## Appendix: Transient space-charge-limited current after a voltage step

### Model, conventions and result

A plane, undoped semiconductor layer fills $0<x<L$. The contact at $x=0$ injects holes and the contact at $x=L$ collects them. The field $E$, the hole drift and the current density $J$ are counted positive towards $+x$. The premises are:

- Holes are the sole mobile carriers. There are no traps, no fixed charge and no holes in the layer before the step.
- The mobility $\mu$ and the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ are constant, and diffusion is left out.
- The injecting contact supplies as many holes as are needed to keep $E(0,t)=0$ for $t>0$.
- An ideal source without series resistance raises the voltage from 0 to $V$ at $t=0$ and then holds it.

The step charges the layer as a capacitor. At $t=0^+$ the field is $V/L$ for all $x>0$, and a sheet of holes with charge $\varepsilon V/L$ per area lies at $x=0$, free to drift. The charging pulse at $t=0$ is not counted in $J(t)$, so $J(0)$ denotes the limit $t\to0^+$.

Let $t_0=L^2/(\mu V)$, and let $t_1$ be the time at which the first holes reach the collector. The result is

$$J(t)=\frac{\varepsilon\mu V^2}{2L^3}\,\frac{1}{\left(1-t/2t_0\right)^2},\qquad 0<t<t_1,\qquad t_1=2\left(1-e^{-1/2}\right)t_0 .$$

The reference is the steady current $J_{ss}$. In the steady state $J_{ss}=\varepsilon\mu E\,dE/dx$ with $E(0)=0$, so $E=\sqrt{2J_{ss}x/(\varepsilon\mu)}$. Integration over the layer gives $V=\tfrac23\sqrt{2J_{ss}/(\varepsilon\mu)}\,L^{3/2}$, hence

$$J_{ss}=\frac98\,\frac{\varepsilon\mu V^2}{L^3},\qquad \frac{J(0)}{J_{ss}}=\frac49,\qquad \frac{J(t_1)}{J_{ss}}=\frac{4e}{9}.$$

Numerically $t_1/t_0$ is 0.787 and $J(t_1)/J_{ss}$ is 1.21. At $t_1$ the current has a cusp: it rises before and falls directly after.

As a model case, take a layer 1000 nm thick under a step of 5 V, with an assumed relative permittivity of 10 and an assumed hole mobility of 1 cm²/(V s). Then $t_0$ is 2.00 ns and $t_1$ is 1.57 ns. The current density starts at 11.1 A/cm², reaches 30.1 A/cm² at the cusp, and has the steady value 24.9 A/cm².

### Route A: integrating the total current over the layer

**Equation for the collector field.** Poisson's equation gives the hole charge density $\rho=\varepsilon\,\partial E/\partial x$. The sum of drift and displacement current does not depend on $x$:

$$J(t)=\varepsilon\frac{\partial E}{\partial t}+\varepsilon\mu E\frac{\partial E}{\partial x}
=\varepsilon\frac{\partial E}{\partial t}+\frac{\varepsilon\mu}{2}\frac{\partial E^2}{\partial x}.$$

Integrate from 0 to $L$. The first term becomes $\varepsilon\,dV/dt$, which vanishes for $t>0$. In the second, the lower limit vanishes because $E(0,t)=0$. With $E_L(t)=E(L,t)$,

$$J(t)=\frac{\varepsilon\mu}{2L}\,E_L^2(t). \tag{A1}$$

This holds before and after the arrival of the holes.

**Before arrival.** Ahead of the front there is no charge, so the field there is uniform and equal to $E_L$. The current at $x=L$ is pure displacement current, $J=\varepsilon\,dE_L/dt$. Equating this to (A1) gives

$$\frac{dE_L}{dt}=\frac{\mu}{2L}E_L^2,\qquad E_L(0^+)=\frac VL .$$

Separation of variables yields $1/E_L=L/V-\mu t/(2L)$, or

$$E_L(t)=\frac{V/L}{1-t/2t_0}. \tag{A2}$$

Inserting (A2) in (A1) gives the stated $J(t)$.

**Arrival time.** The front at $X(t)$ moves with velocity $\mu E_L$. Since $\mu V/L=L/t_0$,

$$X(t)=\frac{L}{t_0}\int_0^t\frac{dt'}{1-t'/2t_0}=-2L\ln\left(1-\frac{t}{2t_0}\right).$$

The condition $X(t_1)=L$ gives $1-t_1/2t_0=e^{-1/2}$, which is the stated $t_1$. The denominator of $J$ is then $e^{-1}$, so $J(t_1)=e\,J(0)$.

**Cusp.** Let $u=\partial E/\partial x$. Differentiating the current equation with respect to $x$ gives

$$\frac{\partial u}{\partial t}+\mu E\frac{\partial u}{\partial x}=-\mu u^2 .$$

Along the path of a hole, therefore, $1/u$ grows at the rate $\mu$. The leading holes start in a sheet of zero thickness, where $1/u=0$, so just behind the front $u=1/(\mu t)$. Directly after $t_1$ the current equation at $x=L$ reads $J/\varepsilon=dE_L/dt+E_L/t_1$. With (A1) and $E_L(t_1)=e^{1/2}V/L$,

$$\frac{d\ln J}{dt}\bigg|_{t_1^+}=\frac{\mu E_L}{L}-\frac{2}{t_1}=\frac{e^{1/2}}{t_0}-\frac{2}{t_1}.$$

Directly before $t_1$ the term $-2/t_1$ is absent. In units of $1/t_0$ the logarithmic slope thus jumps from 1.65 to −0.893, and the change of sign makes $t_1$ a local maximum.

### Route B: following labelled sheets of holes

**Labels.** Give each sheet of holes a label $s$ such that $\varepsilon s$ is the charge per area of all holes injected ahead of it, including any already collected. The first holes have $s=0$. Let $s_L(t)$ be the label now arriving at the collector, with $s_L=0$ up to $t_1$. By Gauss's law the field at sheet $s$ is

$$E=F(t)-s,\qquad F(t)=E_L(t)+s_L(t).$$

Each sheet keeps its label and moves with $\partial x(s,t)/\partial t=\mu(F-s)$. Sheets with a larger $s$ are slower and do not start earlier, so none overtakes another. The sheet just leaving the injector has zero field, hence the label $s=F$ and the position $x(F,t)=0$.

**Voltage condition.** Integration of $V=\int_0^L E\,dx$ by parts, with $dE=-ds$ at fixed time, gives

$$V=E_L L-\int_{s_L}^{F}x(s,t)\,ds .$$

Differentiate at constant $V$. The upper limit contributes nothing because $x(F,t)=0$, while the lower limit contributes $L\,ds_L/dt$, because $x(s_L,t)=L$ after arrival and $ds_L/dt=0$ before it. Therefore

$$0=L\frac{dE_L}{dt}+L\frac{ds_L}{dt}-\mu\int_{s_L}^{F}(F-s)\,ds
=L\frac{dF}{dt}-\frac{\mu}{2}E_L^2 . \tag{B1}$$

**External current.** The collector carries the charge $-\varepsilon E_L$ per area. It gains $\varepsilon\,ds_L/dt$ from arriving holes and loses $J$ to the external circuit. Charge balance gives $J=\varepsilon\,dF/dt$.

**Front position as the variable.** Before arrival $E_L=F$, and the front moves with $dX/dt=\mu F$. Dividing (B1) by this velocity removes the time:

$$\frac{dF}{dX}=\frac{F}{2L},\qquad F=\frac VL\,e^{X/2L},\qquad J=\frac{\varepsilon\mu V^2}{2L^3}\,e^{X/L}.$$

At $X=L$ the current has grown by the factor $e$. The time follows from

$$t=\int_0^X\frac{dX'}{\mu F(X')}=2t_0\left(1-e^{-X/2L}\right).$$

For $X=L$ this is $t_1$. For general $X$ it gives $e^{X/L}=(1-t/2t_0)^{-2}$, which turns $J(X)$ into the stated $J(t)$.

**Cusp.** All sheets with $0\le s\le V/L$ start at $t=0$, so

$$x(s,t)=\mu\int_0^tF(t')\,dt'-\mu s t .$$

Setting $x(s_L,t)=L$ and differentiating gives $ds_L/dt=(F-s_L)/t=E_L/t$ from $t_1$ on, as long as these sheets arrive. With (B1),

$$\frac{dE_L}{dt}=\frac{dF}{dt}-\frac{ds_L}{dt}=\frac{\mu E_L^2}{2L}-\frac{E_L}{t} .$$

Because $J=\varepsilon\,dF/dt$ is proportional to $E_L^2$, its logarithmic slope at $t_1^+$ is $\mu E_L/L-2/t_1=e^{1/2}/t_0-2/t_1$. This is negative, whereas the slope at $t_1^-$ is $e^{1/2}/t_0$.

Integrating this equation for $dE_L/dt$ from $t_1$ on, with $E_L(t_1)=e^{1/2}V/L$, continues the current past the cusp. The plot shows $J/J_{ss}$ against $t/t_0$, a curve that is the same for all $L$, $V$, $\mu$ and $\varepsilon$, over times at which sheets with $s\le V/L$ are still the ones arriving. The current climbs ever more steeply to its peak at $t_1$, then turns abruptly and falls to slightly below the steady value.

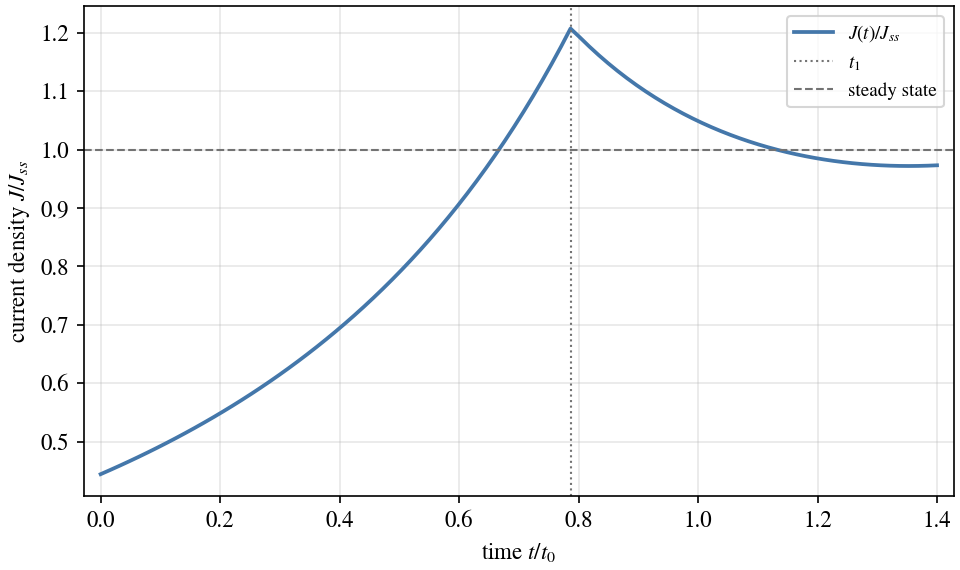

### What each route assumes

Both routes rest on all the premises of the model, but the premises enter at different places.

| Premise | Route A | Route B |
|---|---|---|
| Constant mobility | turns the drift term into a derivative of $E^2$ | makes the sheet velocity linear in $s$ |
| $E(0,t)=0$ | removes the lower limit of the integrated current | gives the newest sheet the label $F$ |
| No traps | all of $\rho$ drifts | every injected sheet keeps moving |
| No diffusion | the current is drift plus displacement | a sheet moves with $\mu E$ |
| Constant voltage | removes $\varepsilon\,dV/dt$ | sets the derivative of the voltage integral to zero |

Route A also takes the total current to be the same at every $x$, and the field to be continuous for $t>0$, so that the integral of $\partial E^2/\partial x$ is given by its end values. Its equation for $J(t)$ before arrival needs no knowledge of the hole distribution behind the front; the slope after arrival needs the density at the leading edge.

Route B takes the charge of each sheet to be conserved and the order of the sheets to be kept, which the velocities ensure. It uses Gauss's law and the charge balance of the collector in place of the local equation for the total current.